# When a narrow silicon trench outruns a wide one

Dear colleague,

The walls of a trench intercept both the ions that etch its floor and the inhibitor that slows the etch. The problem below finds when the loss of inhibitor outweighs the loss of ions, so that the floor-averaged rate rises with aspect ratio. I call such a rise inverse reactive-ion-etch lag, and a fall ordinary lag.

## The problem

Long silicon trenches are etched in a steady, mixed SF₆/C₄F₈ plasma. We describe the plasma by a model with two species. Singly charged ions remove silicon from a floor kept fluorinated by the SF₆ feed, and one neutral inhibitor stands for the depositing fragments of C₄F₈. The premises are these.

1. **Geometry.** A trench is infinitely long and has width $w$ and vertical walls. It is etched to a depth $h$ below a mask of thickness $m$ that does not erode, and its aspect ratio is $A=(m+h)/w$. The floor is treated as flat and advances at its mean rate. Deposit on the walls does not change $w$.
2. **Flight.** The incident fluxes are uniform over the mouth of the trench. Inside it, particles fly in straight lines, without collisions or electric fields.
3. **Ions.** Each ion, of mass $M$, enters with the downward velocity $v_z=\sqrt{2eV/M}$, where $V$ is the sheath voltage and $e$ the elementary charge. Its velocity parallel to the wafer is Maxwellian at temperature $T_i$. An ion that strikes a wall is lost.
4. **Inhibitor.** Its velocities are isotropic over the incoming hemisphere. It sticks with probability 1 on the first surface that it meets and is not re-emitted.
5. **Rate law.** The floor-averaged net rate is

$$R(A)=YJ_i\,f_i(A)-DJ_p\,f_p(A). \tag{1}$$

Here $J_i$ and $J_p$ are the ion and inhibitor fluxes on an open surface, and the transmissions $f_i$ and $f_p$ are the fractions of the entering particles that reach the floor. The coefficients $Y$ and $D$ are the thicknesses removed and deposited per particle arriving on unit area, so each is a volume. Both are independent of aspect ratio and angle of incidence; in particular, the supply of fluorine does not limit the rate.

The plasma and surface parameters in the table are assumed round values, and every number derived from them belongs to the model. The symbol $k$ is Boltzmann's constant.

| Quantity | Value | Status |
|---|---|---|
| Ion flux $J_i$ | 1.0 × 10¹⁶ cm⁻² s⁻¹ | assumed |
| Volume removed per ion $Y$ | 0.1 nm³ | assumed |
| Inhibitor flux $J_p$, run I | 5 × 10¹⁵ cm⁻² s⁻¹ | assumed |
| Inhibitor flux $J_p$, run II | 2 × 10¹⁴ cm⁻² s⁻¹ | assumed |
| Volume deposited per inhibitor particle $D$ | 0.04 nm³ | assumed |
| Transverse ion temperature $kT_i$ | 0.2 eV | assumed |
| Sheath voltage $V$ | 100 V | given |
| Mask thickness $m$ | 0.2 µm | given |
| Etch time $t$ | 300 s | given |

**(a)** Derive the condition under which $R$ initially rises with $A$.

**(b)** Apply it to both runs, and find the inhibitor flux at the onset.

**(c)** For run I, find the aspect ratio at which the rate peaks, the peak rate, and the aspect ratio at which the rate returns to its open-area value.

**(d)** For both runs, find the depths reached in trenches of widths 0.1, 0.25, 1, 5 and 20 µm.

## Solution

### One shadowing formula for both species

Let $x$ run across the trench and $z$ point downward. Motion along the trench does not affect whether a particle meets a wall, so a trajectory is characterised by its slope $u=v_x/v_z$. Between mouth and floor the particle moves sideways by $(m+h)|u|=wA|u|$. The entry points from which it reaches the floor therefore fill a fraction $1-A|u|$ of the mouth if $|u|<1/A$, and none of it otherwise.

Let $p(u)$ be the normalised distribution of slopes among the particles crossing the mouth. Then

$$f(A)=\int_{-1/A}^{1/A}\bigl(1-A|u|\bigr)\,p(u)\,du. \tag{2}$$

Mouth and floor have equal areas, so $f$ is also the floor-averaged flux divided by the incident flux, as (1) requires. The integrand vanishes at both limits, and differentiation gives

$$f'(A)=-\int_{-1/A}^{1/A}|u|\,p(u)\,du. \tag{3}$$

As $A\to0$ we obtain $f\to1$ and $f'\to-\langle|u|\rangle$, provided this mean is finite. A shallow trench thus loses each species at a rate, per unit aspect ratio, equal to the mean absolute slope of its trajectories.

### The inhibitor

Write $u=\tan\phi$, where $\phi$ is the angle from the vertical of the velocity projected on the $x$–$z$ plane. Isotropy makes the particle density uniform in $\phi$. The flux through the mouth carries an extra factor $v_z\propto\cos\phi$, so its normalised weight is $\tfrac12\cos\phi\,d\phi$ for $|\phi|<\pi/2$. With $d\phi=du/(1+u^2)$ this becomes

$$p_p(u)=\frac{1}{2(1+u^2)^{3/2}}.$$

Over $|u|<1/A$, the integral of $p_p$ is $1/\sqrt{1+A^2}$ and that of $|u|\,p_p$ is $1-A/\sqrt{1+A^2}$. Equations (2) and (3) then give

$$f_p=\sqrt{1+A^2}-A,\qquad f_p'=-\left(1-\frac{A}{\sqrt{1+A^2}}\right). \tag{4}$$

The mean absolute slope of the inhibitor is therefore 1.

### The ions

All ions share the same $v_z$, so weighting by flux leaves their transverse distribution unchanged. The Maxwell factor $\exp(-Mv_x^2/2kT_i)$ becomes $\exp(-u^2eV/kT_i)$, and the ion mass drops out. Define

$$s=\sqrt{\frac{kT_i}{\pi eV}}.$$

The normalised distribution is then

$$p_i(u)=\frac{1}{\pi s}\exp\left(-\frac{u^2}{\pi s^2}\right).$$

With the abbreviation $\xi=1/(\sqrt{\pi}\,sA)$, the integral of $p_i$ over $|u|<1/A$ is $\operatorname{erf}\xi$ and that of $|u|\,p_i$ is $s(1-e^{-\xi^2})$, where $e^{-\xi^2}$ denotes the exponential function. Hence

$$f_i=\operatorname{erf}\xi-sA\left(1-e^{-\xi^2}\right),\qquad f_i'=-s\left(1-e^{-\xi^2}\right). \tag{5}$$

Since $\xi\to\infty$ as $A\to0$, the mean absolute slope of the ions is $s$.

Extending the integral (2) to all slopes and then removing the added part gives a second form:

$$f_i=1-sA+\delta,\qquad \delta=\int_{|u|>1/A}\bigl(A|u|-1\bigr)\,p_i\,du. \tag{6}$$

The integrand of $\delta$ is positive and smaller than $A|u|\,p_i$, so $0<\delta<sA\,e^{-\xi^2}$. Thus $\delta$ vanishes faster than any power of $A$ as $A\to0$.

### (a) The onset criterion

Let $\rho=DJ_p/(YJ_i)$ be the ratio of deposition to removal on an open surface. The open-area rate is $R_0=YJ_i(1-\rho)$, which is positive for $\rho<1$. Inserting (4) and (6) into (1) and expanding in $A$ gives

$$\frac{R}{YJ_i}=1-\rho+(\rho-s)A-\frac{\rho}{2}A^2+O(A^4). \tag{7}$$

The linear term adds the inhibitor that the walls intercept, $\rho A$, and subtracts the ion removal that they intercept, $sA$. The rate therefore initially rises with aspect ratio when

$$\boxed{\;\frac{DJ_p}{YJ_i}>\sqrt{\frac{kT_i}{\pi eV}}\;} \tag{8}$$

For $\rho<s$ it initially falls. For $\rho=s$ the linear term vanishes and the negative quadratic term makes it fall as well. Under premises 1 to 5, a shallow trench shows inverse lag while the open area still etches in the window $s<\rho<1$.

To first order we can write $R=R_0(1+\beta A)$, with the relative slope

$$\beta=\frac{\rho-s}{1-\rho}. \tag{9}$$

### (b) The two runs

The removal term is the same in both runs:

$YJ_i$ = 0.1 nm³ × 100 nm⁻² s⁻¹ = 10 nm/s.

The ions gain the energy $eV$ = 100 eV, so the threshold is

$s$ = [0.2 eV / (π × 100 eV)]$^{1/2}$ = 0.0252.

In run I the deposition term is

$DJ_p$ = 0.04 nm³ × 50 nm⁻² s⁻¹ = 2 nm/s.

This gives $\rho$ = 0.200 and $R_0$ = 8 nm/s. The ratio $\rho$ exceeds the threshold by a factor of 7.93, so run I shows inverse lag, with $\beta$ = 0.218.

In run II the deposition term is 0.0800 nm/s, which gives $\rho$ = 0.00800 and $R_0$ = 9.92 nm/s. Now $\rho<s$, so run II shows ordinary lag, with $\beta$ = −0.0174.

The onset lies at $\rho=s$, that is, at the inhibitor flux

$sYJ_i/D$ = 0.0252 × 10 nm s⁻¹ / 0.04 nm³ = 6.31 nm⁻² s⁻¹,

or 6.31 × 10¹⁴ cm⁻² s⁻¹. An inhibitor that lowers the open-area rate by more than 2.52 % is thus enough to reverse the initial sign of the lag.

If you change the voltage at fixed fluxes, $D$ and $T_i$, the ratio $\rho/s$ varies as $\sqrt{V}/Y$. For a constant $Y$, raising $V$ moves the process toward inverse lag. If instead we assume $Y\propto\sqrt{V}$, the ratio is independent of $V$, and a voltage scan cannot carry the process across the onset.

### (c) The peak and the return

From (1), (4) and (5), the slope at any aspect ratio is

$$\frac{R'(A)}{YJ_i}=\rho\left(1-\frac{A}{\sqrt{1+A^2}}\right)-s\left(1-e^{-\xi^2}\right). \tag{10}$$

I first drop $\delta$, and with it the exponential in (10), and then check the results against the full expressions. Put $q=s/\rho$, which is less than 1 under (8). The slope then vanishes where $A/\sqrt{1+A^2}=1-q$, at

$$A_{\mathrm m}=\frac{1-q}{\sqrt{q(2-q)}}. \tag{11}$$

At this point $f_p=q/\sqrt{q(2-q)}$, so that $sA_{\mathrm m}+\rho f_p=s\sqrt{(2-q)/q}$. The peak rate is therefore

$$R_{\mathrm m}=YJ_i\left[1-\sqrt{s(2\rho-s)}\right]. \tag{12}$$

The rate returns to $R_0$ where $sA=\rho(1-f_p)$, which rearranges to $1+(1-q)A=\sqrt{1+A^2}$. Squaring and discarding the root $A=0$ gives

$$A_{\mathrm r}=\frac{2(1-q)}{q(2-q)}. \tag{13}$$

For run I, $q$ = 0.126, so $A_{\mathrm m}$ = 1.797 and $A_{\mathrm r}$ = 7.393. The peak rate is $R_{\mathrm m}$ = 9.03 nm/s, which is 12.8 % above the open-area rate. Numerical solution of $R'=0$ and $R=R_0$ with the full ion transmission (5) gives 1.797 and 7.393; both closed forms agree with these roots to better than one part in $10^4$.

The full expressions give the following values for run I.

| $A$ | $f_i$ | $f_p$ | $R$ (nm/s) |
|---|---|---|---|
| 0 | 1 | 1 | 8 |
| 1/2 | 0.987 | 0.618 | 8.64 |
| 1 | 0.975 | 0.414 | 8.92 |
| 2 | 0.950 | 0.236 | 9.02 |
| 4 | 0.899 | 0.123 | 8.74 |
| 8 | 0.798 | 0.0623 | 7.86 |
| 16 | 0.605 | 0.0312 | 5.99 |

At $A=2$ the walls already take 76.4 % of the inhibitor but just 5.05 % of the ions. The gain from shadowing the inhibitor cannot exceed $DJ_p$, while the ion loss keeps growing toward $YJ_i$; since $\rho<1$, the rise must give way to a fall.

The aspect ratio $A$ is varied in the figure, which shows the rate (1) with the full transmissions (4) and (5) for both runs and for the onset $\rho=s$, at fixed $YJ_i$ = 10 nm/s and $s$ = 0.0252. Run II falls from the start and the onset curve starts level before it falls, whereas run I climbs to its peak at $A_{\mathrm m}$ and returns to its open-area rate at $A_{\mathrm r}$. At large $A$ the three curves draw together, because little inhibitor reaches the floor and the ion transmission sets the rate.

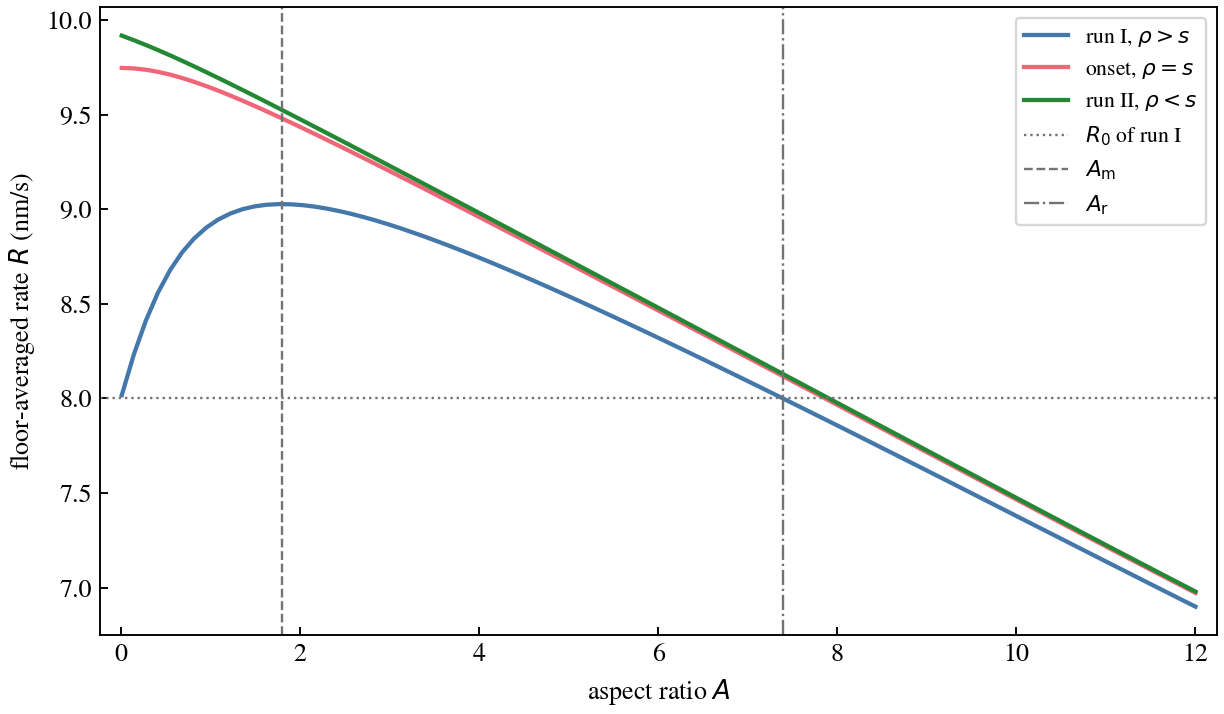

### (d) The depths you would measure

The depth obeys $dh/dt=R(A)$, with $A=m/w$ at the start. Separating the variables gives

$$t=w\int_{m/w}^{(m+h)/w}\frac{dA}{R(A)}. \tag{14}$$

An open area reaches the depth $h_0=R_0t$, which is 2.40 µm in run I and 2.98 µm in run II. Solving (14) numerically for $h$, with (4) and (5) in the rate, gives these depths.

| $w$ (µm) | Run I: $h$ (µm) | Run I: $h-h_0$ (nm) | Run II: $h$ (µm) | Run II: $h-h_0$ (nm) |
|---|---|---|---|---|
| 0.1 | 2.01 | −393 | 2.03 | −949 |
| 0.25 | 2.48 | 78.0 | 2.53 | −442 |
| 1 | 2.67 | 269 | 2.87 | −109 |
| 5 | 2.52 | 121 | 2.96 | −19.0 |
| 20 | 2.44 | 35.2 | 2.97 | −4.47 |

In run II all five trenches are shallower than the open area, and the depth decreases with decreasing width. In run I the deepest of the five is the 1 µm trench, while the narrowest falls short of the open area.

The 0.25 µm trench of run I ends at $A$ = 10.7, beyond $A_{\mathrm r}$, so its final rate is below $R_0$. It is nevertheless deeper than the open area, because its depth includes the gain made at smaller aspect ratios.

To read criterion (8) from depths, use wide trenches, $w\gg m+h_0$. Insert the zeroth-order depth $h=R_0t$ into the correction term of $dh/dt=R_0[1+\beta(m+h)/w]$ and integrate over time. To first order in $1/w$,

$$h-h_0=\beta\,h_0\,\frac{m+h_0/2}{w}. \tag{15}$$

For $w$ = 20 µm this gives 36.7 nm in run I and −4.36 nm in run II, against 35.2 nm and −4.47 nm from (14). A plot of depth against $1/w$ therefore leaves the open-area value with a slope of the same sign as $\beta$. As you raise the inhibitor flux, that slope changes from negative to positive at $DJ_p/(YJ_i)=\sqrt{kT_i/(\pi eV)}$.